# Crossover between single-carrier and vibrationally assisted bond breaking

## Model and claim

I model a passivating bond at the channel interface of a transistor as a ladder of vibrational levels $n=0,1,\dots,N$, with $N\ge1$ and energies $n\hbar\omega$ above the ground level. The dissociation barrier $E_a$ is measured from the ground level, so a carrier that breaks a bond in level $n$ must bring at least the threshold energy

$$E_n=E_a-n\hbar\omega .$$

I call breaking from $n=0$ single-carrier dissociation. I call breaking from $n\ge1$ vibrationally assisted: one carrier ends the bond, but part of the energy was stored in the vibration beforehand.

Let $\Phi(E)$ be the carrier flux at the bond per unit energy, with $E$ measured from the band edge. Above a knee $E_c$ I take it to be exponential,

$$\Phi(E)=\Phi_0\exp(-E/k_BT_e),\qquad E\ge E_c, \tag{1}$$

and I require $E_N\ge E_c$, so that every threshold lies in this tail. The carrier temperature $T_e$ is defined by the slope of the tail. The breaking cross-section is one function $\sigma(x)$ of the excess energy $x=E-E_n$, the same for all levels and zero for $x<0$. A bond in level $n$ then breaks at the rate

$$k_n=\int_{E_n}^{\infty}\Phi(E)\,\sigma(E-E_n)\,dE, \tag{2}$$

which I assume to be finite and positive.

The excitation of the ladder is described by a ratio $0<r<1$, which defines the vibrational temperature $T_v$. With two further abbreviations,

$$r=\exp\left(-\frac{\hbar\omega}{k_BT_v}\right),\qquad s=\exp\left(\frac{\hbar\omega}{k_BT_e}\right),\qquad q=rs. \tag{3}$$

The claim is that the breaking rate $\Gamma$, relative to the rate $k_0$ of a bond held in its ground level, is

$$G\equiv\frac{\Gamma}{k_0}=\frac{1-r}{1-r^{N+1}}\;\frac{1-q^{N+1}}{1-q}, \tag{4}$$

provided that breaking does not disturb the level populations. The level that contributes most jumps from $n=0$ to $n=N$ at $q=1$, that is, at $T_v=T_e$. Route A obtains this from an ensemble with prescribed populations. Route B obtains it from the mean lifetime of one bond that hops along the ladder, without introducing populations.

## Route A: sum over an ensemble

### Populations

I take a large ensemble of independent bonds. Among those still intact, I assume that the fraction in level $n$ is proportional to $r^n$ at all times. To normalise it I need the sum

$$Z(z)=\sum_{n=0}^{N}z^n .$$

In the difference $Z-zZ$ the intermediate powers cancel and leave $1-z^{N+1}$. Hence

$$Z(z)=\frac{1-z^{N+1}}{1-z}\quad(z\ne1),\qquad Z(1)=N+1, \tag{5}$$

and the populations are $p_n=r^n/Z(r)$.

### Rate from each level

In (2) I substitute $E=E_n+x$. Because $E_n\ge E_c$, the form (1) holds over the whole range of integration, and the exponential factorises:

$$k_n=C\exp\left(-\frac{E_n}{k_BT_e}\right),\qquad C=\Phi_0\int_0^\infty\sigma(x)\exp\left(-\frac{x}{k_BT_e}\right)dx. \tag{6}$$

The constant $C$ is the same for all levels. Inserting $E_n=E_a-n\hbar\omega$ gives $k_n=k_0s^n$. The size and the shape of the cross-section are both contained in $k_0$, so they drop out of $G$.

### Total rate

Let $S(t)$ be the fraction of bonds that are intact at time $t$. A fraction $Sp_n$ of the ensemble sits in level $n$ and is removed at the rate $k_n$, so

$$\frac{dS}{dt}=-\Gamma S,\qquad \Gamma=\sum_{n=0}^{N}p_nk_n=\frac{k_0}{Z(r)}\sum_{n=0}^{N}(rs)^n=k_0\,\frac{Z(q)}{Z(r)}.$$

With (5) this is equation (4). The survival curve is $S=\exp(-\Gamma t)$, and the mean lifetime is $1/\Gamma$. Since $s>1$ and $Z$ increases for positive argument, $G>1$. At $q=1$ the second factor of (4) is replaced by its limit:

$$G\big|_{q=1}=(N+1)\,\frac{1-r}{1-r^{N+1}}. \tag{7}$$

### The dominant level

The share of all breaking events that start from level $n$ is

$$w_n=\frac{p_nk_n}{\Gamma}=\frac{q^n}{Z(q)}. \tag{8}$$

Each step up the ladder costs a factor $r$ in population and gains a factor $s$ in rate, so neighbouring shares stand in the ratio $q$. From (3),

$$\ln q=\frac{\hbar\omega}{k_B}\left(\frac1{T_e}-\frac1{T_v}\right).$$

There are three cases.

- For $T_v<T_e$ I have $q<1$. The shares fall with $n$, and the ground level contributes most.
- For $T_v=T_e$ I have $q=1$. Every level contributes $1/(N+1)$.
- For $T_v>T_e$ I have $q>1$. The shares rise with $n$, and the top level contributes most, although it is the least populated.

Because $\ln w_n$ is linear in $n$, no interior level can carry a larger share than both ends. The maximum therefore passes from $0$ to $N$ in one jump.

### What stays continuous

The rate $k_0Z(q)/Z(r)$ is a ratio of polynomials with positive coefficients, so it is smooth through $q=1$. The same holds for the mean level from which bonds break,

$$\bar n(q)=\sum_n nw_n=q\,\frac{d\ln Z}{dq}=\frac{q}{1-q}-\frac{(N+1)\,q^{N+1}}{1-q^{N+1}}. \tag{9}$$

Differentiating (8) gives $dw_n/d\ln q=(n-\bar n)w_n$, so $d\bar n/d\ln q$ is the variance of $n$ under the shares. At $q=1$ the shares are uniform, which gives $\bar n=N/2$ and

$$\frac{d\bar n}{d\ln q}\bigg|_{q=1}=\frac{N(2N+1)}{6}-\frac{N^2}{4}=\frac{N(N+2)}{12}.$$

The tangent at this point runs from $\bar n=0$ to $\bar n=N$ over an interval $12/(N+2)$ in $\ln q$, which I take as the width of the crossover.

The assisted channels together carry the share $1-w_0=1-1/Z(q)$. They match the single-carrier channel at the value $q_{1/2}$ that solves $Z(q_{1/2})=2$. For $N\ge2$ I have $Z(1/2)=2-2^{-N}<2$ and $Z(1)>2$, so $1/2<q_{1/2}<1$. Assisted events are thus already the majority before the dominant level jumps.

## Route B: first passage of a single bond

### The random walk

I now follow one bond, which starts in level $0$ and moves as a continuous-time Markov chain. From level $n$ it steps up at the rate $u_n$, steps down at the rate $d_n$, or breaks at the rate $k_n$. The ends of the ladder are closed, $d_0=0$ and $u_N=0$, and all other step rates are positive. In this route $r$ is a ratio of rates, assumed equal on every rung:

$$u_n=r\,d_{n+1},\qquad n=0,\dots,N-1. \tag{10}$$

I relate neighbouring breaking rates by a translation. A bond in level $n+1$ responds to a carrier of energy $E$ as a bond in level $n$ responds to one of energy $E+\hbar\omega$. By (1), the flux at the first energy is $s$ times the flux at the second, for every $E\ge E_{n+1}$. Pairing the carriers in this way gives $k_{n+1}=s\,k_n$.

### First-step equations

I define a visit to level $n$ as the stretch of the history that begins when the bond is in $n$ and ends when it either reaches $n-1$ or breaks. The visit includes any excursions to higher levels. Let $B_n$ be the probability that it ends in a break, and let $t_n$ be its mean duration. There is no level below the ground level, so $B_0=1$, and $t_0$ is the mean lifetime that I want.

The bond waits in level $n$ for a mean time $1/D_n$, where $D_n=u_n+d_n+k_n$. It then breaks, steps down or steps up, with probabilities $k_n/D_n$, $d_n/D_n$ and $u_n/D_n$. The first two outcomes end the visit. The third opens a visit to level $n+1$, from which the bond comes back intact with probability $1-B_{n+1}$. By the Markov property the visit to $n$ then starts afresh. Therefore

$$D_nB_n=k_n+u_n\left[B_{n+1}+(1-B_{n+1})B_n\right],$$

$$D_nt_n=1+u_n\left[t_{n+1}+(1-B_{n+1})t_n\right].$$

When I collect $B_n$ and $t_n$ on the left, both get the coefficient $d_n+k_n+u_nB_{n+1}$. I define

$$K_n=k_n+u_nB_{n+1},\qquad \tau_n=1+u_nt_{n+1},$$

with $K_N=k_N$ and $\tau_N=1$. Here $K_n$ is the rate at which a bond in level $n$ either breaks on the spot or leaves on an upward excursion from which it does not return. The two equations become

$$B_n=\frac{K_n}{d_n+K_n},\qquad t_n=\frac{\tau_n}{d_n+K_n}. \tag{11}$$

### Recursion down the ladder

From (11), $1-B_{n+1}=d_{n+1}/(d_{n+1}+K_{n+1})$. Together with (10) this gives

$$u_nB_{n+1}=r(1-B_{n+1})K_{n+1},\qquad u_nt_{n+1}=r(1-B_{n+1})\tau_{n+1}.$$

I put $h_n=K_n/k_n$ and use $k_{n+1}=sk_n$, which turns $r$ into $q$ in the first relation. The result is a pair of recursions,

$$h_n=1+q(1-B_{n+1})h_{n+1},\qquad \tau_n=1+r(1-B_{n+1})\tau_{n+1}, \tag{12}$$

which start from $h_N=\tau_N=1$. Equations (11) and (12) can be evaluated level by level from the top. At the bottom $d_0=0$, so

$$\frac1{t_0}=k_0\,\frac{h_0}{\tau_0}. \tag{13}$$

Up to here I have put no condition on the speed of breaking.

### Slow breaking

I now scale all $k_n$ towards zero by a common factor, with the step rates fixed. By (12) the $h_n$ stay bounded, so $K_n\to0$ and $B_n\to0$ for $n\ge1$. Both recursions reduce to the affine map $y\mapsto1+zy$, with $z=q$ for $h$ and $z=r$ for $\tau$.

For $z\ne1$ the map has the fixed point $y^*=1/(1-z)$, and each application multiplies the distance from $y^*$ by $z$. The starting value $1$ lies at $1-y^*=-z/(1-z)$ from it. After $N-n$ applications I obtain the limiting values, marked by a superscript $0$:

$$h_n^0=\frac{1-q^{N-n+1}}{1-q},\qquad \tau_n^0=\frac{1-r^{N-n+1}}{1-r}.$$

Setting $n=0$ and inserting these into (13) gives

$$\frac{1}{k_0t_0}\to\frac{h_0^0}{\tau_0^0}=\frac{1-r}{1-r^{N+1}}\;\frac{1-q^{N+1}}{1-q}.$$

This is (4), with $\Gamma$ identified as the inverse mean lifetime. At $q=1$ the map for $h$ adds one at each step, so $h_0^0=N+1$ and I recover (7). In this route the crossover is the point where that map changes from contracting to expanding.

### The level at which the history ends

Let $f_n$ be the probability that the bond finally breaks in level $n$ or higher, with $f_0=1$. The bond moves in single steps, so every such history ends in one of two ways: a direct break from $n$, or a last step up from $n$ without return. These two events occur at the rates $k_n$ and $u_nB_{n+1}$ during the time spent in level $n$. They therefore divide $f_n$ in the proportion of those rates:

$$w_n=\frac{f_n}{h_n},\qquad f_{n+1}=f_n\,\frac{h_n-1}{h_n}.$$

Dividing neighbouring shares and using (12), I find

$$\frac{w_{n+1}}{w_n}=\frac{h_n-1}{h_{n+1}}=q\,(1-B_{n+1}). \tag{14}$$

For slow breaking this ratio is $q$ on every rung, so the most probable final level jumps from $0$ to $N$ at $q=1$. At a finite breaking rate each ratio is smaller than $q$. For $q\le1$ the ground level is then the most probable final level, whatever the speed of breaking.

### A bound on the distance from the limit

Since $0\le B_n\le1$, downward induction in (12) gives $h_n\le h_n^0$ and $\tau_n\le\tau_n^0$. For a lower bound I define $P_n=\prod_{m=n+1}^{N}(1-B_m)$, with $P_N=1$. If $h_{n+1}\ge P_{n+1}h_{n+1}^0$, then

$$h_n\ge1+qP_nh_{n+1}^0\ge P_nh_n^0 .$$

The hypothesis holds at the top, so it holds at every level, and the same argument applies to $\tau_n$. By (11), $B_n\le K_n/d_n\le k_nh_n^0/d_n$. The Weierstrass product inequality then gives $P_0\ge1-\sum_{n=1}^NB_n\ge1-\varepsilon$, where

$$\varepsilon=\sum_{n=1}^{N}\frac{k_nh_n^0}{d_n}. \tag{15}$$

For $\varepsilon<1$ I insert the upper and lower bounds into (13) and obtain

$$1-\varepsilon\le\frac{1}{k_0t_0\,G}\le\frac1{1-\varepsilon}, \tag{16}$$

with $G$ given by (4). Thus $\varepsilon\ll1$ is a sufficient condition for (4) to give the inverse mean lifetime.

## What each route assumes

### Premises common to both

Both routes use a finite ladder with equal spacing, a threshold lowered by the full stored energy $n\hbar\omega$, and a steady carrier flux. Both take carrier impact as the sole way to break the bond, so the model contains no thermal escape over the top of the ladder and no repassivation.

Both also use one exponential tail across all thresholds and one cross-section for all levels. These premises give $k_{n+1}/k_n=s$ and so place the crossover at equal temperatures. If the cross-section grew by a constant factor $g$ per level, both derivations would go through with $s$ replaced by $gs$. The crossover would then lie at $\hbar\omega\,(1/k_BT_v-1/k_BT_e)=\ln g$.

### Route A

Route A assumes that the intact bonds keep the populations $p_n\propto r^n$ while bonds are being removed. It makes no assumption about the mechanism that maintains them, so jumps over several levels are allowed. From this premise it gives the whole survival curve. It contains no relaxation rate, and hence no quantity against which the speed of breaking can be measured.

### Route B

Route B assumes memoryless steps between neighbouring levels, the common ratio (10), and a start in the ground level. The individual step rates are otherwise free. It gives the mean lifetime (13) and the share ratios (14) at any breaking rate. It reaches (4) in the limit of slow breaking, with the error bounded by (16).

The two meanings of $r$ agree. Without breaking, a stationary state of the closed ladder carries no net flow across any rung, so $p_nu_n=p_{n+1}d_{n+1}$. By (10) this is $p_{n+1}/p_n=r$, the premise of route A.

### The value of $r$ is an input to both

To fix $r$, I add a pumping model with the harmonic-oscillator rates $u_n=(n+1)u$ for $n<N$ and $d_n=nd$, where

$$u=\gamma n_B+\rho\nu,\qquad d=\gamma(n_B+1)+\nu,\qquad r=\frac ud. \tag{17}$$

Here $\gamma$ is the relaxation rate to a lattice at temperature $T_L$, and $n_B=1/[\exp(\hbar\omega/k_BT_L)-1]$. Carriers de-excite the first level at the rate $\nu$ and excite the ground level at the rate $\rho\nu$. The ratio $\rho=\exp(-\hbar\omega/k_BT_p)$ defines a pump temperature $T_p$. Carriers below the knee take part in pumping, so (1) does not fix $T_p$.

By (17), $r$ is a weighted mean of $\exp(-\hbar\omega/k_BT_L)$ and $\rho$, with the weights $\gamma(n_B+1)$ and $\nu$. Hence $T_v$ lies between $T_L$ and $T_p$. If $T_L<T_e$ and $T_p\le T_e$, then $q<1$ at every pumping rate. With a lattice colder than the tail, the crossover therefore requires $T_p>T_e$. Solving $su/d=q$ for the pumping rate gives

$$\nu(q)=\gamma\,\frac{q(n_B+1)-sn_B}{s\rho-q}, \tag{18}$$

and the crossover lies at $\nu(1)$.

## The premises in a 45 nm model transistor

I take a channel length $L$ of 45 nm, a drain voltage $V_d$ of 1.2 V and a lattice temperature of 300 K. The high-current operating point has a drain current per unit width $j$ of 1 mA/µm. All other parameters are assumed, and the results belong to this model.

- **Bond.** I assume $\hbar\omega$ = 0.25 eV, $E_a$ = 2.5 eV and a vibrational lifetime $1/\gamma$ of 1 ns.
- **Tail.** I assume a knee at $E_c=eV_d$, with $e$ the elementary charge, and $k_BT_e$ = 0.1 eV. This makes $T_e$ = 1160 K and $s$ = 12.2.
- **Ladder.** I assume that it ends at $N$ = 5, the highest level whose threshold lies in the tail. That threshold is 1.25 eV.
- **Pump.** I assume that the current flows in a layer of thickness $b$ = 2 nm, so the total flux is $F=j/(eb)$. I set $\nu=\sigma_vF$ with an assumed $\sigma_v$ = 2 × 10⁻¹⁸ cm². I also assume $k_BT_p=eV_d\lambda/L$ with $\lambda$ = 10 nm, which gives $T_p$ = 3090 K.
- **Breaking.** I assume that a fraction $\eta$ = 10⁻³ of the flux lies in the tail, and that the cross-section is a step of height $\sigma_b$ = 10⁻²³ cm².

With these choices (6) becomes $k_0=\eta F\sigma_b\exp[-(E_a-E_c)/k_BT_e]$. The temperatures are ordered as $T_L<T_e<T_p$, so the crossover can be reached. Equation (18) puts it at a current of 0.425 mA/µm. The assisted channels already carry half the rate at $q_{1/2}$ = 0.509, which corresponds to 0.191 mA/µm.

I vary the current with the shape of the spectrum held fixed, so that $k_0$ and $\nu$ are both proportional to $j$. Differentiating $\ln\Gamma=\ln k_0+\ln Z(q)-\ln Z(r)$ with the help of (9) and (17) gives the local current exponent

$$\mu=\frac{d\ln\Gamma}{d\ln j}=1+\left[\bar n(q)-\bar n(r)\right]\left(\frac{\rho\nu}{u}-\frac{\nu}{d}\right).$$

| $j$ (mA/µm) | $T_v$ (K) | $q$ | $G$ | $w_0$ | $w_N$ | $\bar n(q)$ | $\mu$ |
|---|---|---|---|---|---|---|---|
| 0.1 | 770 | 0.281 | 1.36 | 0.719 | 0.00126 | 0.388 | 1.34 |
| 0.25 | 987 | 0.645 | 2.47 | 0.383 | 0.0426 | 1.35 | 2.12 |
| 0.425 | 1160 | 1 | 5.51 | 0.167 | 0.167 | 2.50 | 2.90 |
| 1 | 1530 | 1.83 | 37.7 | 0.0225 | 0.467 | 3.96 | 3.33 |

In the second row the ground level is still the largest single contributor, although most events are assisted. In the last row $q>1$, and the top level supplies the fraction 0.467 of the events while holding the fraction 6.56 × 10⁻⁵ of the intact bonds. A power law with the exponent of the last row, extended down to the current of the first row, overestimates the model's lifetime there by a factor of 7.69.

I compare the single-carrier share $w_0$ with the share (8) of each assisted level in the figure, as the current varies at fixed $N$ = 5, $T_e$ = 1160 K and $T_p$ = 3090 K. All the curves meet at 0.425 mA/µm, where $T_v=T_e$ and every level contributes $1/(N+1)$. Each share changes smoothly, but their order reverses at this point, so the lead passes from the ground level straight to the top level.

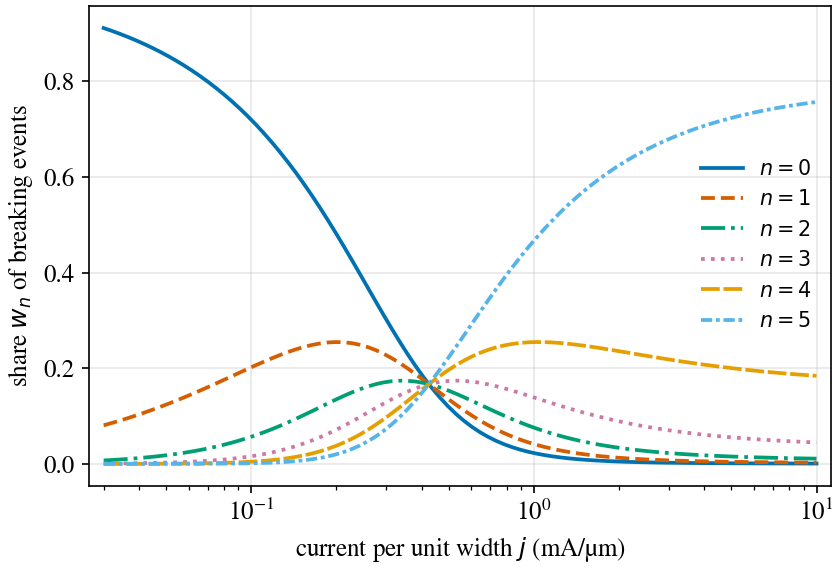

At the operating point $k_0$ is 7.05 × 10⁻⁶ s⁻¹ and the mean lifetime $1/\Gamma$ is 3760 s. Equation (15) gives $\varepsilon$ = 3.22 × 10⁻¹⁰. Both $k_0/d$ and $h_n^0$ increase with the current, so $\varepsilon$ is smaller in the other rows. By (16), the slow-breaking premise holds throughout the table.

To isolate the role of that premise, I keep $r$ and $s$ of the operating point and assume instead $k_0/d$ = 10⁻⁴. Equations (11) to (13) then give $1/(k_0t_0)$ = 15.6, where (4) gives 37.7. The ratio (14) is 0.288 on the top rung and exceeds one on every lower rung. With breaking this fast, the most probable final level is $N-1$, although $q>1$.